A tunnel junction measures a superconductor's gap $\Delta$ from the energy needed to inject an electron. A slow density disturbance measures something else: how strongly the thermal quasiparticles drag on it. I propose to measure both on one aluminium crystal and ask whether they give the same gap at every temperature.

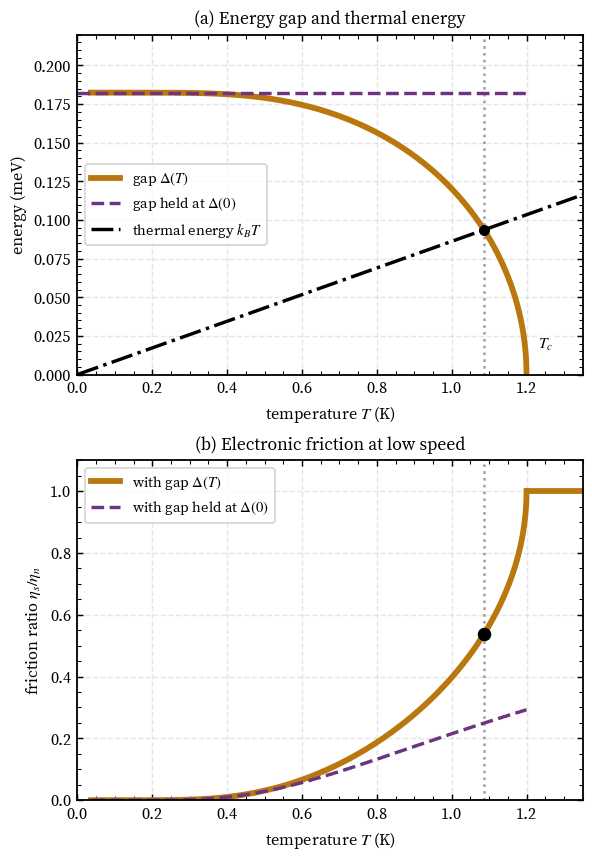

The curves are weak-coupling BCS results for a clean, isotropic metal with aluminium-like $T_c$. In the low-frequency limit, the friction relative to the normal state at the same temperature is $r=\eta_s/\eta_n=2/(e^{\Delta/k_BT}+1)$. Solved for the gap, this gives

$$\Delta=k_BT\,\ln\!\left(\frac{2}{r}-1\right).$$

Try it at 0.9 K. The solid curve in panel (b) reads about 0.28, and $k_BT$ is 0.0776 meV, so $\Delta\approx0.141$ meV. Panel (a) returns the same gap because both panels share one model. A real crystal is under no such obligation.

**Where to measure.** In panel (b), follow the solid and dashed curves up from the cold end. Until they separate, friction tests only the zero-temperature gap; beyond that, it also tests how the gap closes. An error $\delta r$ becomes

$$\delta\Delta=\frac{2k_BT\,\delta r}{r(2-r)}.$$

For $\delta r=0.01$ this is about 2% of the gap at 0.9 K, but 5% at 0.6 K. I would therefore concentrate on 0.7–1.1 K.

**Measurements**

1. Send longitudinal ultrasound at about 100 MHz through a crystal pure enough for the electron mean free path to exceed the wavelength. Its electronic attenuation follows the same ratio $r$, and its quantum, 0.4 µeV, is far below $k_BT$ and $\Delta$ throughout this range.
2. At each temperature, repeat the measurement with superconductivity suppressed by a magnetic field. Use several fields and extrapolate to zero field to obtain the normal-state attenuation.
3. Cool below 0.3 K, where panel (b) leaves almost no electronic friction. Subtract the remaining attenuation from both signals, after checking that it does not depend on drive power.
4. Measure $\Delta(T)$ with a tunnel junction on the same crystal, using the same thermometer.

**The decisive point.** Use the tunnelling data alone to find the temperature at which $\Delta=k_BT$, the crossing in panel (a). Then compare the measured attenuation ratio there with the height of the black dot in panel (b). That height contains no material parameter: a different $T_c$ would move the dot sideways, not up or down.

**Reading a mismatch.** If friction gives a smaller gap than tunnelling, there is too much absorption for the tunnelling gap. Rotate the sound direction first: a change in the inferred gap would point to anisotropy, since sound selects electrons moving nearly perpendicular to its wavevector. If the excess instead grows with drive power, suspect heating or nonequilibrium quasiparticles. If neither test changes it, compare junctions on differently prepared surfaces before questioning the friction law, because tunnelling probes the surface and sound the bulk.